# Hertz contact of two elastic spheres

Two spheres of radii $R_1$ and $R_2$ are pressed together by a force $P$ along the line through their centres. The aim is to find the radius $a$ of the contact circle, the approach $\delta$ of the two bodies and the contact pressure $p(r)$, where $r$ is the distance from the axis.

## Premises and conventions

1. Both bodies are homogeneous, isotropic and linearly elastic, with Young's moduli $E_1,E_2$ and Poisson ratios $\nu_1,\nu_2$.
2. The contact is frictionless and without adhesion, so the surfaces exchange a normal pressure $p\ge 0$ and no shear traction.
3. The contact is small, $a\ll R_1,R_2$. Each surface is replaced by its osculating paraboloid, each body responds to the pressure as a half-space at rest at infinity, and lateral surface displacements are dropped from the gap.
4. The normal surface displacement $u_i$ is positive when it points into body $i$. The approach $\delta$ is the distance by which remote parts of the two bodies move towards each other, counted from first touch without load.

The elastic input is Boussinesq's solution: a normal point force $F$ on the surface of an isotropic half-space displaces the surface at distance $s$ by

$$u=\frac{1-\nu^2}{\pi E}\,\frac{F}{s}. \tag{1}$$

## Step 1: the gap

The surface of a sphere of radius $R_i$ departs from its tangent plane by

$$R_i-\sqrt{R_i^2-r^2}=\frac{r^2}{2R_i}+\frac{r^4}{8R_i^3}+\dots$$

The second term is smaller than the first by the factor $r^2/(4R_i^2)$ and is dropped under premise 3. At first touch the two surfaces are therefore separated by $r^2/(2R)$, with

$$\frac1R=\frac1{R_1}+\frac1{R_2}. \tag{2}$$

A flat body has $1/R_2=0$. The approach reduces the separation by $\delta$, while displacements into the bodies increase it. The gap under load is

$$g(r)=\frac{r^2}{2R}-\delta+u_1(r)+u_2(r). \tag{3}$$

The bodies cannot interpenetrate, and pressure acts where they touch. Hence

$$g\ge0,\qquad p\ge0,\qquad p\,g=0 . \tag{4}$$

## Step 2: displacement from pressure

By Newton's third law the same pressure acts on both bodies. Superposing (1) over the loaded area gives

$$u_1+u_2=\frac{1}{\pi E^*}\int\frac{p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r',\qquad \frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}. \tag{5}$$

Inside the contact, $g=0$ requires a parabolic displacement, $u_1+u_2=\delta-r^2/(2R)$. The trial pressure is

$$p(r)=p_0\sqrt{1-r^2/a^2}\quad(r\le a),\qquad p=0\quad(r>a). \tag{6}$$

## Step 3: the integral inside the contact

Take a field point with $r<a$ and use polar coordinates $(s,\varphi)$ centred on it, with $\varphi$ measured from the outward radial direction. The area element $s\,ds\,d\varphi$ cancels the denominator $s$ in (5). A source point lies at distance $r'$ from the axis, where $r'^2=r^2+s^2+2rs\cos\varphi$. With

$$b=r\cos\varphi,\qquad c^2=a^2-r^2\sin^2\varphi,$$

it follows that $a^2-r'^2=c^2-(s+b)^2$. The ray leaves the contact circle at $s=c-b$. Setting $x=s+b$,

$$\int_0^{c-b}\!\sqrt{c^2-(s+b)^2}\,ds=\int_b^c\!\sqrt{c^2-x^2}\,dx
=\frac{\pi c^2}{4}-\frac b2\sqrt{c^2-b^2}-\frac{c^2}{2}\arcsin\frac bc .$$

Under $\varphi\to\varphi+\pi$, $b$ changes sign and $c$ does not. The last two terms are odd in $b$, so they cancel in the integral over the full angle. What remains is

$$\int\frac{p(\mathbf r')}{|\mathbf r-\mathbf r'|}d^2r'
=\frac{p_0}{a}\,\frac\pi4\int_0^{2\pi}(a^2-r^2\sin^2\varphi)\,d\varphi
=\frac{\pi^2p_0}{4a}(2a^2-r^2),$$

and (5) becomes

$$u_1+u_2=\frac{\pi p_0}{4aE^*}\,(2a^2-r^2)\qquad(r\le a). \tag{7}$$

The trial pressure thus produces a parabolic displacement.

## Step 4: matching

Equating (7) to $\delta-r^2/(2R)$ for every $r\le a$ gives one condition from the coefficient of $r^2$ and one from the constant term:

$$p_0=\frac{2aE^*}{\pi R},\qquad \delta=\frac{\pi a p_0}{2E^*}=\frac{a^2}{R}. \tag{8}$$

The total force follows by integrating the pressure:

$$P=\int_0^a 2\pi r\,p_0\sqrt{1-r^2/a^2}\,dr=\frac{2\pi a^2p_0}{3}. \tag{9}$$

Inserting $p_0$ from (8) into (9) gives $P=4E^*a^3/(3R)$.

## Step 5: the surfaces stay apart outside

Condition (4) must also hold for $r>a$. Seen from such a point, the contact circle fills the angles $|\varphi|\le\varphi_m$ about the inward radial direction, with $\sin\varphi_m=a/r$. Each ray crosses a full chord of half-length $c$, and the integral of $\sqrt{c^2-x^2}$ from $-c$ to $c$ is $\pi c^2/2$. Therefore

$$u_1+u_2=\frac{p_0}{2aE^*}\int_{-\varphi_m}^{\varphi_m}(a^2-r^2\sin^2\varphi)\,d\varphi
=\frac{p_0}{2aE^*}\Big[(2a^2-r^2)\arcsin\frac ar+a\sqrt{r^2-a^2}\Big].$$

Substitute this and (8) into (3), and write $r=a/\cos\psi$ with $0<\psi<\pi/2$, so that $\arcsin(a/r)=\pi/2-\psi$. The gap is

$$g=\frac{a^2}{\pi R}\,G(\psi),\qquad G(\psi)=\Big(\frac1{\cos^2\psi}-2\Big)\psi+\tan\psi .$$

Here $G(0)=0$ and

$$G'(\psi)=\frac{2\psi\tan\psi}{\cos^2\psi}+2\tan^2\psi>0 ,$$

so $g>0$ for every $r>a$. All conditions in (4) are met.

## Step 6: uniqueness

Suppose that $p,g$ and $\tilde p,\tilde g$ both satisfy (3)–(5) at the same $\delta$, with square-integrable pressures of bounded support. Let $q=p-\tilde p$. Since $pg=\tilde p\tilde g=0$,

$$\int q\,(g-\tilde g)\,d^2r=-\int(p\,\tilde g+\tilde p\,g)\,d^2r\le0 .$$

By (3) and (5), $g-\tilde g$ is the displacement produced by $q$. The two-dimensional Fourier transform of $1/r$ is $2\pi/k$, so the same integral equals

$$\frac1{\pi E^*}\int\frac{d^2k}{(2\pi)^2}\,\frac{2\pi}{k}\,|\hat q(\mathbf k)|^2\ge0 .$$

Both inequalities hold together if the integral vanishes, which requires $q=0$. The pressure (6) is therefore the solution in this class.

## Result

Equations (8) and (9) combine to

$$\boxed{a^3=\frac{3PR}{4E^*},\quad \delta=\frac{a^2}{R},\quad p_0=\frac{3P}{2\pi a^2},\quad P=\frac43E^*R^{1/2}\delta^{3/2}}\tag{10}$$

Differentiating the last relation gives the contact stiffness $dP/d\delta=2E^*\sqrt{R\delta}=2E^*a$. It grows with load because the contact circle grows.

## Illustration: a diamond sphere on fused silica

A diamond sphere of radius $R_1=$ 0.1 mm is pressed with $P=$ 0.01 N onto a flat silica body, so $R=R_1$. The silica is a model solid with assumed values $E_2=$ 70 GPa and $\nu_2=$ 0.17.

For diamond, the compiled elastic constants at 300 K (Ioffe Institute) are $C_{11}=$ 1079 GPa, $C_{12}=$ 124 GPa and $C_{44}=$ 578 GPa. To meet premise 1, the sphere is modelled as an aggregate of many small, randomly oriented grains that share one strain (Voigt's assumption). Its stiffness is then the orientation average of the crystal stiffness. Rotations preserve the contractions $C_{iijj}$ and $C_{ijij}$, with summation over repeated indices. Equating their cubic and isotropic forms gives

$$3C_{11}+6C_{12}=9\kappa,\qquad 3C_{11}+6C_{44}=3\kappa+10G,$$

and hence the bulk and shear moduli

$$\kappa=\frac{C_{11}+2C_{12}}3=\text{442 GPa},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5=\text{538 GPa}.$$

The isotropic relations $E_1=9\kappa G/(3\kappa+G)$ and $\nu_1=(3\kappa-2G)/[2(3\kappa+G)]$ yield $E_1=$ 1150 GPa and $\nu_1=$ 0.0674. Equation (5) then gives $E^*=$ 67.8 GPa.

From (10), the model contact has

| Quantity | Value |
|---|---|
| contact radius $a$ | 2.23 μm |
| approach $\delta$ | 49.6 nm |
| peak pressure $p_0$ | 0.962 GPa |

The ratio $a/R$ is 0.0223, and the term dropped in Step 1 is at most a fraction 1.24 × 10⁻⁴ of the one kept within the contact.

Since both surfaces carry the same pressure, their displacements stand in the ratio of their terms in $1/E^*$. At the centre of the contact, the silica surface is pressed in by 46.7 nm and the diamond surface by 2.92 nm. More than nine tenths of the approach is thus taken up by the model silica.

The loaded surfaces of the diamond sphere and the silica body are compared in the plot, as heights above the unloaded silica surface, for $R_1=$ 0.1 mm and $P=$ 0.01 N. They coincide up to $r=a$ and separate beyond it. Outside the contact the silica surface still lies below its unloaded level and rises gradually towards it.

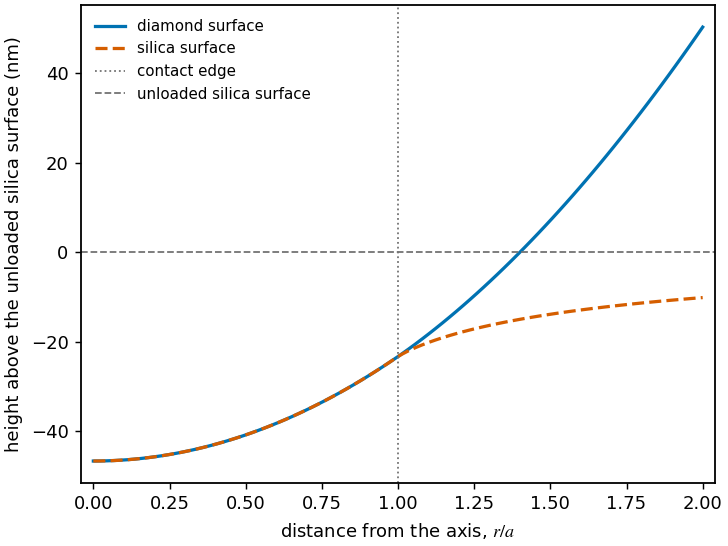

